# Plan: cool one electron in a stretched layer

**The electron.** It sits in a germanium layer with 4.2 % tin, stretched equally along both in-plane directions. It can occupy the Γ valley, from which it can emit light directly, or one of four L valleys, from which it needs help from the lattice. Lattice vibrations keep moving it between them.

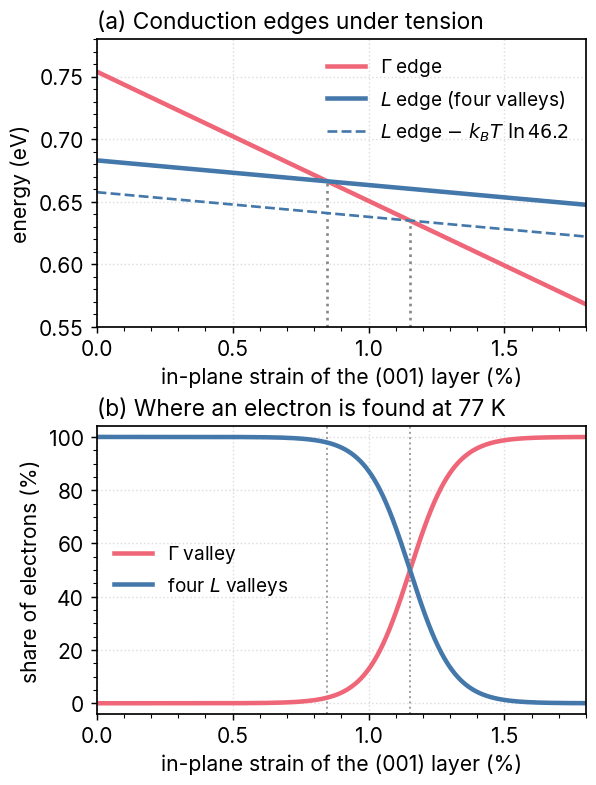

**Where it starts.** Fix the strain at 1.0 %. In panel (a), the solid salmon line is already below the solid blue one, so Γ is the lowest valley. Now read the salmon curve in panel (b) at the same strain: that is the electron's chance of being in Γ at 77 K. Energy favours Γ, but the L valleys together offer 46.2 times as many thermally available states.

**What cooling should do.** The advantage of numbers is the drop from the solid to the dashed blue line, about 25 meV at 77 K. It is proportional to temperature. The energy advantage of Γ at 1.0 % strain, read between the solid lines, is about 13 meV. The two balance at

$$T \approx 77\ \text{K}\times\frac{13}{25}\approx 40\ \text{K}.$$

There the electron should spend half its time in Γ; colder still, more than half.

**The calculation.** Compute the Γ share from 77 K down to 30 K at three strains:

1. **1.0 %:** the share should rise on cooling.
2. **0.7 %:** Γ lies above L, so the share should fall.
3. **The left dotted line:** the edges are level, so only the numbers of states count. The share should stay at the value panel (b) shows there.

The direction of change would thus tell which valley is lowest, even while most electrons are still in L.

**The check before an experiment.** This model assumes few electrons in thermal equilibrium and fixed band edges. Repeat it with edges that shift with temperature and with higher electron densities. An experiment sees light, not the share, so also compute the light output, using emission and loss rates that change with temperature. Cooling is a usable test only if that output, too, tells 1.0 % from 0.7 %.

Timing: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
